# Temperature noise of a bolometer film with 1/f resistance noise

## Question

An infrared pixel on a silicon readout chip uses an amorphous silicon film as its thermometer. The film has mean resistance $R_0$ at the mean film temperature $T_0$. Its relative resistance noise $n(t)$ has zero mean and the spectrum

$$S_n(f)=\frac{S_R(f)}{R_0^2}=\frac{K}{f},\qquad f_1\le f\le f_2 .$$

The data are $K=$ 10⁻¹², $f_1=$ 0.01 Hz, $f_2=$ 1000 Hz and $T_0=$ 300 K. The model film has an assumed temperature coefficient $\alpha$ of negative sign and magnitude 0.025 K$^{-1}$, and an assumed resistance $R_0=$ 10⁶ Ω.

**(a)** Derive, by two different methods, the equivalent film temperature noise

$$\sigma_T=\frac{\sqrt{K\ln(f_2/f_1)}}{|\alpha|},$$

and show that it does not depend on the bias. (12 marks)

**(b)** Evaluate $\sigma_T$, and find the lower band edge that halves it at fixed $f_2$. (3 marks)

**(c)** Show that $K=\alpha_H/N$ when each of $N$ carriers contributes independent mobility noise with Hooge parameter $\alpha_H$. (4 marks)

**(d)** Add the Johnson noise of the film and find the bias current at which it equals the 1/f contribution. (4 marks)

**(e)** State what each method in (a) assumes. (3 marks)

## Conventions and common premises

Spectra are one-sided: the variance of a signal in a band is the integral of its spectrum over positive frequencies in that band. Frequencies $f$ are in hertz, and $\omega=2\pi f$.

The temperature coefficient is

$$\alpha=\frac{1}{R_0}\left.\frac{dR}{dT}\right|_{T_0}.$$

For small changes the resistance is

$$R(t)=R_0\,[1+\alpha\,\theta(t)+n(t)],\qquad \theta=T-T_0. \tag{1}$$

The term $\alpha\theta$ is the thermometer signal, and $n$ is resistance noise at fixed temperature.

The substrate temperature is adjusted at each bias so that the mean film temperature stays at $T_0$. The values of $K$ and $\alpha$ at $T_0$ are taken to be the same at every bias compared. "Independent of bias" refers to this comparison.

The electrical circuit follows $R(t)$ without delay. Johnson noise is left out of the 1/f result and is added in part (d).

## (a) First derivation: heat balance and spectra

This method finds the temperature signal that would produce the same output as the resistance noise. It includes the change of Joule heating caused by the noise itself.

**Step 1. Voltage.** Let a constant current $I\ne0$ flow through the film. The film voltage is $IR(t)$, so equation (1) gives its small change as

$$v=IR_0(\alpha\theta+n). \tag{2}$$

**Step 2. Heat balance.** Let the film have heat capacity $C>0$ and thermal conductance $G>0$ to the substrate. A small change $p(t)$ in absorbed infrared power drives the film. The electrical power is current times voltage, so its small change is $Iv$. Energy conservation gives

$$C\frac{d\theta}{dt}+G\theta=p+Iv. \tag{3}$$

For a component proportional to $e^{i\omega t}$, with $Z=G+i\omega C$, this becomes

$$\theta=\frac{p+Iv}{Z}. \tag{4}$$

**Step 3. Closed loop.** Insert equation (4) into equation (2):

$$v=IR_0\left(\frac{\alpha p}{Z}+\frac{\alpha I v}{Z}+n\right).$$

Collect the terms in $v$:

$$v\left(1-\frac{\alpha I^2R_0}{Z}\right)=IR_0\left(\frac{\alpha p}{Z}+n\right).$$

Define $\theta_0=p/Z$. This is the film temperature change that the absorbed power would produce at constant Joule power. Then

$$v=\frac{IR_0}{1-\alpha I^2R_0/Z}\,(\alpha\theta_0+n). \tag{5}$$

The denominator multiplied by $Z$ is $G-\alpha I^2R_0+i\omega C$. Since $\alpha<0$, its real part is positive. The denominator therefore has no zero at real frequency, and the free thermal response decays.

**Step 4. Equivalent temperature.** Equation (5) multiplies signal and noise by the same factor. A noiseless film would give the output caused by $n$ if its imposed temperature change were

$$\theta_{\rm eq}=\frac{n}{\alpha}. \tag{6}$$

Both the explicit factor $I$ and the bias-dependent thermal feedback have cancelled. The cancellation holds at each frequency, including frequencies at which the heat capacity matters.

**Step 5. Spectrum and variance.** Multiplying a signal by $1/\alpha$ multiplies its spectrum by $1/\alpha^2$. Thus

$$S_T(f)=\frac{K}{\alpha^2 f}. \tag{7}$$

The variance in the band is

$$\sigma_T^2=\int_{f_1}^{f_2}\frac{K}{\alpha^2 f}\,df
=\frac{K}{\alpha^2}\ln\frac{f_2}{f_1}. \tag{8}$$

The positive square root is the required result. The magnitude of $\alpha$ appears because a standard deviation is non-negative.

## (a) Second derivation: reading error and relaxation processes

This method converts the measured voltage back to temperature first. It then finds the variance of the reading error in the time domain, from a set of relaxing fluctuators.

**Step 1. Invert the circuit.** Place the film in series with a known load $R_L>0$ across a known constant voltage $V_B\ne0$. The film voltage is

$$V=V_B\frac{R}{R+R_L}. \tag{9}$$

Since $V_B-V=V_BR_L/(R+R_L)$, division gives

$$R=R_L\frac{V}{V_B-V}. \tag{10}$$

The resistance recovered by equation (10) is the actual $R(t)$ for every non-zero $V_B$.

**Step 2. Form the temperature reading.** The calibration without noise converts resistance to the reading

$$\hat T=T_0+\frac{1}{\alpha}\left(\frac{R}{R_0}-1\right).$$

Insert equation (1):

$$\hat T-T=\frac{n(t)}{\alpha}. \tag{11}$$

The true temperature $T(t)$ may itself respond to Joule heating. It has been subtracted, so equation (11) needs no heat equation. The bias has disappeared before any noise statistics are introduced.

**Step 3. Represent the resistance noise.** Let $n(t)$ be a sum of independent stationary processes with zero mean. A process of variance $s^2$ and relaxation time $\tau$ has the covariance

$$c_\tau(t)=s^2e^{-|t|/\tau}. \tag{12}$$

Let the processes with relaxation times between $\tau$ and $\tau+d\tau$ have total variance $A\,d\tau/\tau$, for $0<\tau<\infty$. The constant $A$ must be matched to the stated noise spectrum.

The one-sided spectrum of one process is

$$S_\tau(f)=4\int_0^\infty s^2e^{-t/\tau}\cos(\omega t)\,dt
=\frac{4\tau s^2}{1+\omega^2\tau^2}. \tag{13}$$

Independent spectra add. Replacing $s^2$ by $A\,d\tau/\tau$ and integrating gives

$$S_n(f)=4\int_0^\infty\frac{A\,d\tau}{1+\omega^2\tau^2}
=\frac{2\pi A}{\omega}=\frac{A}{f}. \tag{14}$$

Hence $A=K$.

**Step 4. Define the filter in time.** The stored record is passed through an ideal band filter with transfer function one for $f_1<|f|<f_2$ and zero elsewhere. Its impulse response is

$$h(t)=\int_{f_1}^{f_2}2\cos(2\pi ft)\,df
=\frac{\sin\omega_2t-\sin\omega_1t}{\pi t}, \tag{15}$$

where $\omega_j=2\pi f_j$. The function is even in $t$, so the filter uses samples on both sides of the chosen time.

For an input with covariance $c_\tau$, the filtered variance is

$$q_\tau=\int_{-\infty}^{\infty}\int_{-\infty}^{\infty}h(t)h(t')\,c_\tau(t-t')\,dt\,dt'.$$

Set $u=t-t'$. The remaining integral over $t'$ is the convolution of $h$ with itself, because $h$ is even. Filtering twice has the squared transfer function, and zero and one equal their own squares. The convolution of $h$ with itself is therefore $h$, and

$$q_\tau=\int_{-\infty}^{\infty}c_\tau(u)h(u)\,du. \tag{16}$$

**Step 5. Filter one process.** Inserting equations (12) and (15) gives

$$q_\tau=\frac{2s^2}{\pi}\int_0^\infty e^{-u/\tau}\,
\frac{\sin\omega_2u-\sin\omega_1u}{u}\,du.$$

To evaluate it, define

$$J(\omega)=\int_0^\infty e^{-u/\tau}\frac{\sin\omega u}{u}\,du.$$

Then $J(0)=0$ and

$$\frac{dJ}{d\omega}=\int_0^\infty e^{-u/\tau}\cos\omega u\,du
=\frac{\tau}{1+\omega^2\tau^2}.$$

Integration from zero gives $J(\omega)=\arctan(\omega\tau)$. Hence

$$q_\tau=\frac{2s^2}{\pi}\,[\arctan(\omega_2\tau)-\arctan(\omega_1\tau)]. \tag{17}$$

**Step 6. Add all processes.** With $s^2$ replaced by $K\,d\tau/\tau$, the filtered variance is

$$\sigma_n^2=\frac{2K}{\pi}\int_0^\infty
\frac{\arctan(\omega_2\tau)-\arctan(\omega_1\tau)}{\tau}\,d\tau. \tag{18}$$

Write the difference of the arctangents as an integral:

$$\arctan(\omega_2\tau)-\arctan(\omega_1\tau)
=\int_{\omega_1}^{\omega_2}\frac{\tau\,dx}{1+x^2\tau^2}.$$

The integrand is positive, so the order of integration may be exchanged:

$$\sigma_n^2=\frac{2K}{\pi}\int_{\omega_1}^{\omega_2}
\left(\int_0^\infty\frac{d\tau}{1+x^2\tau^2}\right)dx
=\frac{2K}{\pi}\int_{\omega_1}^{\omega_2}\frac{\pi}{2x}\,dx
=K\ln\frac{f_2}{f_1}. \tag{19}$$

Equation (11) divides the standard deviation by $|\alpha|$:

$$\sigma_T=\frac{\sigma_n}{|\alpha|}
=\frac{\sqrt{K\ln(f_2/f_1)}}{|\alpha|}. \tag{20}$$

This agrees with equation (8).

## (b) Numerical value and band edge

The logarithm is $\ln(f_2/f_1)=$ 11.5. The relative resistance noise in the band is therefore

$\sigma_n=$ 3.39 × 10⁻⁶.

Division by the assumed $|\alpha|$ gives

**$\sigma_T=$ 0.136 mK.**

This is the value for the model film, because its temperature coefficient is assumed.

To halve $\sigma_T$, the logarithm must fall to one quarter of its value. With $f_2$ fixed, the new lower edge $f_1'$ satisfies

$$\ln\frac{f_2}{f_1'}=\frac14\ln\frac{f_2}{f_1},\qquad
f_1'=f_2\left(\frac{f_1}{f_2}\right)^{1/4}.$$

The required edge is 56.2 Hz.

Equation (8) also gives each frequency decade the same variance, $K\ln(10)/\alpha^2$. The corresponding noise of one decade is 0.0607 mK. Variances of separate decades add, whereas their standard deviations do not.

## (c) Hooge noise and the carrier number

Let $N$ carriers of charge magnitude $q$ move in a uniform field along a film of length $L$. Their number is fixed. With voltage $V$ across the film, carrier $j$ has drift speed $\mu_jV/L$ and contributes current $q\mu_jV/L^2$. The conductance is

$$g=\frac{q}{L^2}\sum_{j=1}^{N}\mu_j. \tag{21}$$

Let all mobilities have the same mean $\mu$, and write $m_j=\delta\mu_j/\mu$. Since $R=1/g$, a small fluctuation obeys

$$n=\frac{\delta R}{R_0}=-\frac{\delta g}{g}
=-\frac1N\sum_{j=1}^{N}m_j. \tag{22}$$

The Hooge premise used here assigns each $m_j$ the spectrum $\alpha_H/f$ and makes different carriers independent. The cross-spectra vanish, so

$$S_n=\frac{1}{N^2}\,N\,\frac{\alpha_H}{f}
=\frac{\alpha_H}{Nf}. \tag{23}$$

Comparison with $K/f$ gives $K=\alpha_H/N$ and

$$\sigma_T=\frac{1}{|\alpha|}\sqrt{\frac{\alpha_H}{N}\ln\frac{f_2}{f_1}}. \tag{24}$$

For an assumed $\alpha_H=$ 0.001, the given $K$ corresponds to $N=$ 1.00 × 10⁹ carriers. At fixed $\alpha_H$, $\alpha$ and band, four times as many carriers halve the temperature noise. At fixed carrier density this requires four times the film volume.

## (d) Johnson noise and the useful bias

Return to constant-current bias. Let the film's Johnson voltage $e(t)$ be independent of $n(t)$ and have the Nyquist spectrum $4k_BT_0R_0$. This assigns the biased film the classical thermal noise of a resistor at $T_0$.

The voltage in equation (2) becomes $v=IR_0(\alpha\theta+n)+e$. The same elimination as before gives

$$v=\frac{IR_0}{1-\alpha I^2R_0/Z}
\left(\alpha\theta_0+n+\frac{e}{IR_0}\right). \tag{25}$$

The Johnson contribution to the equivalent temperature is therefore

$$\sigma_J=\frac{\sqrt{4k_BT_0R_0(f_2-f_1)}}{|\alpha|\,|I|R_0}. \tag{26}$$

It falls as $1/|I|$, whereas $\sigma_T$ stays fixed. Because the two sources are independent,

$$\sigma_{\rm tot}^2=\sigma_T^2+\sigma_J^2. \tag{27}$$

Setting $\sigma_J=\sigma_T$ defines the crossover current $I_c>0$:

$$I_c=\sqrt{\frac{4k_BT_0(f_2-f_1)}{R_0K\ln(f_2/f_1)}}. \tag{28}$$

For the model film, $I_c=$ 1.20 µA. The Joule power at this current is $I_c^2R_0=$ 1.44 µW. Equation (28) shows that this power does not depend on $R_0$ at fixed $K$, $T_0$ and band.

Setting $\sigma_J=\sigma_T$ picks out the crossing of the two noise contributions, which are plotted with their total against bias current for the model film, with $K=$ 10⁻¹², $|\alpha|=$ 0.025 K$^{-1}$, $R_0=$ 10⁶ Ω, $T_0=$ 300 K and the band from 0.01 Hz to 1000 Hz held fixed. Well below $I_c$ the total follows the falling Johnson line, and well above $I_c$ it levels off towards the constant $\sigma_T$.

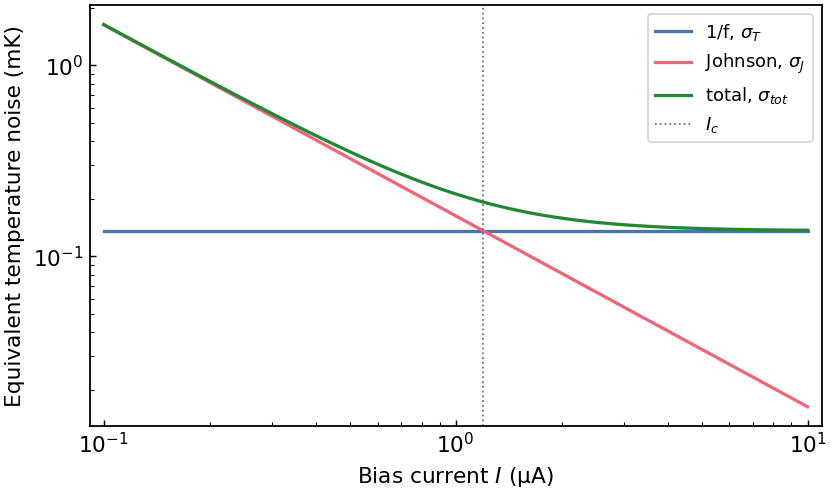

The table compares two chosen currents, one below and one above $I_c$. Its voltage noise and voltage response are open-loop values, before the common feedback factor in equation (25) is applied.

| Quantity | Lower current | Higher current |
|---|---:|---:|
| Bias current (µA) | 0.5 | 2 |
| 1/f voltage noise (µV) | 1.70 | 6.79 |
| Voltage response magnitude (mV/K) | 12.5 | 50 |
| 1/f temperature noise (mK) | 0.136 | 0.136 |
| Johnson temperature noise (mK) | 0.326 | 0.0814 |
| Total temperature noise (mK) | 0.353 | 0.158 |

A higher current raises the 1/f voltage noise and the voltage response by the same factor. Their ratio is unchanged. The total decreases with current because the Johnson term decreases, and equation (27) keeps it above $\sigma_T$ at every finite current.

## (e) What each route assumes

**Both routes** assume equation (1), the spectrum $K/f$ throughout the stated band, non-zero $\alpha$, and a non-zero known bias. They compare biases at the same mean film temperature and with the same $K$ and $\alpha$. If a bias change alters either parameter, its new value must be inserted in equation (20).

**The first route** assumes a constant current and small changes about a steady state. It uses one film temperature, one heat capacity and one thermal conductance. The equivalent temperature is the imposed change $\theta_0$ at constant Joule power. The noise enters through its spectrum, so no microscopic noise process and no Gaussian distribution are needed.

**The second route** assumes a known voltage source and load, and a calibration that recovers resistance from voltage. The equivalent temperature is the error between the reading and the actual film temperature. No thermal model is needed. The noise is represented by independent relaxation processes whose variance is spread evenly over $\ln\tau$.

The relaxation times in the second route extend from zero to infinity. The unfiltered variance $\int K\,d\tau/\tau$ then diverges, while equation (19) gives a finite variance in the band. Removing a range of relaxation times removes a positive part of equation (18). It also lowers the spectrum in equation (14), so the premise $S_n=K/f$ would no longer hold.

The two definitions of equivalent temperature lead to the same fluctuation, $n/\alpha$. The two variance calculations lead to the same factor, $K\ln(f_2/f_1)$. Together they give

$$\boxed{\sigma_T=\frac{\sqrt{K\ln(f_2/f_1)}}{|\alpha|}}$$

with $K=\alpha_H/N$ under the carrier premises of part (c).